# Why does removed silica dissolve better in alkaline slurry?

**Question.** I polish TEOS oxide with a near-neutral ceria slurry. For the equilibrium concentration of dissolved silica I was given

$$S=S_0\left[1+10^{\mathrm{pH}-\mathrm{p}K_1}+10^{2\mathrm{pH}-\mathrm{p}K_1-\mathrm{p}K_2}\right],$$

where $S_0$ is the solubility of neutral Si(OH)₄. What is the smallest model that gives all three terms? And can my used slurry hold the removed oxide in solution?

**Answer.** Two proton sites suffice. Take a dissolved molecule with two equivalent sites, each protonated ($n_i=0$) or deprotonated ($n_i=1$). The premises are an ideal dilute solution, fixed pH, unit water activity, no polysilicates and no silica uptake by ceria.

**The model**

Let $a=10^{-\mathrm{pH}}$ be the proton activity, and refer equilibrium constants to 1 mol/L. Removing one proton from the neutral molecule has the site constant $k=10^{-\mathrm{p}k}$. If the other site is already charged, removal costs an extra free energy $u$, so the constant becomes $wk$ with $w=e^{-u/k_BT}$.

The reaction SiO₂(s) + 2H₂O ⇌ Si(OH)₄ pins the neutral concentration at $S_0$, whatever the pH. Mass action then gives the four microstates

$$c_{n_1n_2}=S_0\left(\frac{k}{a}\right)^{n_1+n_2}w^{n_1n_2},$$

and their sum is

$$S=S_0\left[1+\frac{2k}{a}+\frac{wk^2}{a^2}\right].$$

**Comparison with the general formula**

The usual constants count charge states, not individual sites:

$$K_1=\frac{a(c_{10}+c_{01})}{c_{00}}=2k,\qquad K_2=\frac{a\,c_{11}}{c_{10}+c_{01}}=\frac{wk}{2}.$$

Hence $2k/a=10^{\mathrm{pH}-\mathrm{p}K_1}$ and $wk^2/a^2=K_1K_2/a^2=10^{2\mathrm{pH}-\mathrm{p}K_1-\mathrm{p}K_2}$. The model reproduces your formula term by term.

Differentiating the sum also gives

$$\frac{d\log_{10}S}{d\,\mathrm{pH}}=\langle n_1+n_2\rangle,$$

the mean number of protons lost per dissolved molecule. The slope therefore runs from 0 in the acid limit to 2 in the alkaline limit.

**Numbers**

At 298 K, I use assumed values $\mathrm{p}k=$ 10.1, $u=$ 0.15 eV and $S_0=$ 2 mol/m³ (1 mol/m³ = 1 mmol/L). They give $\mathrm{p}K_1=$ 9.80 and $\mathrm{p}K_2=$ 12.94.

| Concentration (mol/m³) | pH 7 | pH 11 |
|---|---:|---:|
| neutral | 2 | 2 |
| one proton lost | 0.00318 | 31.8 |
| two protons lost | 3.67 × 10⁻⁹ | 0.367 |
| microstate sum | 2.003 | 34.14 |
| general formula | 2.003 | 34.14 |

**Can the slurry hold the oxide?**

Suppose 500 nm of oxide is removed from a 300 mm wafer into 500 cm³ of initially silica-free slurry. With an assumed oxide density $\rho=$ 2.2 g/cm³ and molar mass $M=$ 60.08 g/mol, the total silica load is

$$C=\frac{\rho\pi D^2d}{4MV},$$

or 2.59 mol/m³, where $D$ is the wafer diameter, $d$ the removed thickness and $V$ the slurry volume.

In this model, the answer at pH 7 is no: $C>S$, and 0.585 mol/m³ remains solid at equilibrium. At pH 11, $C<S$, so the collected slurry, separated from the wafer, can dissolve the whole load.

The crossover follows from $S=C$. With $r=C/S_0>1$ and $y=k/a$, this is $wy^2+2y=r-1$, whose positive root gives

$$\mathrm{pH}^*=\mathrm{p}k+\log_{10}\frac{r-1}{1+\sqrt{1+w(r-1)}}.$$

Here $\mathrm{pH}^*=$ 9.27. Since $S$ rises with pH, the model slurry can dissolve the full load at and above this value, but not below it.

How alkaline must the slurry be to hold all the removed oxide? The plot compares the solubility $S$ with the fixed load $C=$ 2.59 mol/m³ as the pH varies, for $\mathrm{p}k=$ 10.1, $u=$ 0.15 eV and $S_0=$ 2 mol/m³. Near neutral pH the curve stays almost flat just above $S_0$ and below the load; it then bends upward, crosses the load line at $\mathrm{pH}^*$ and climbs steeply beyond it.

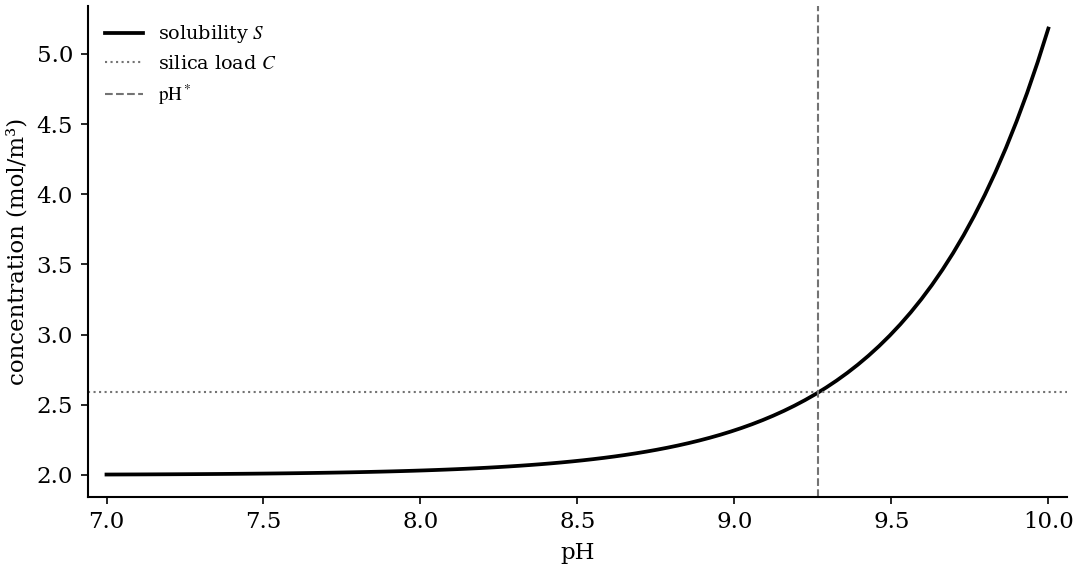

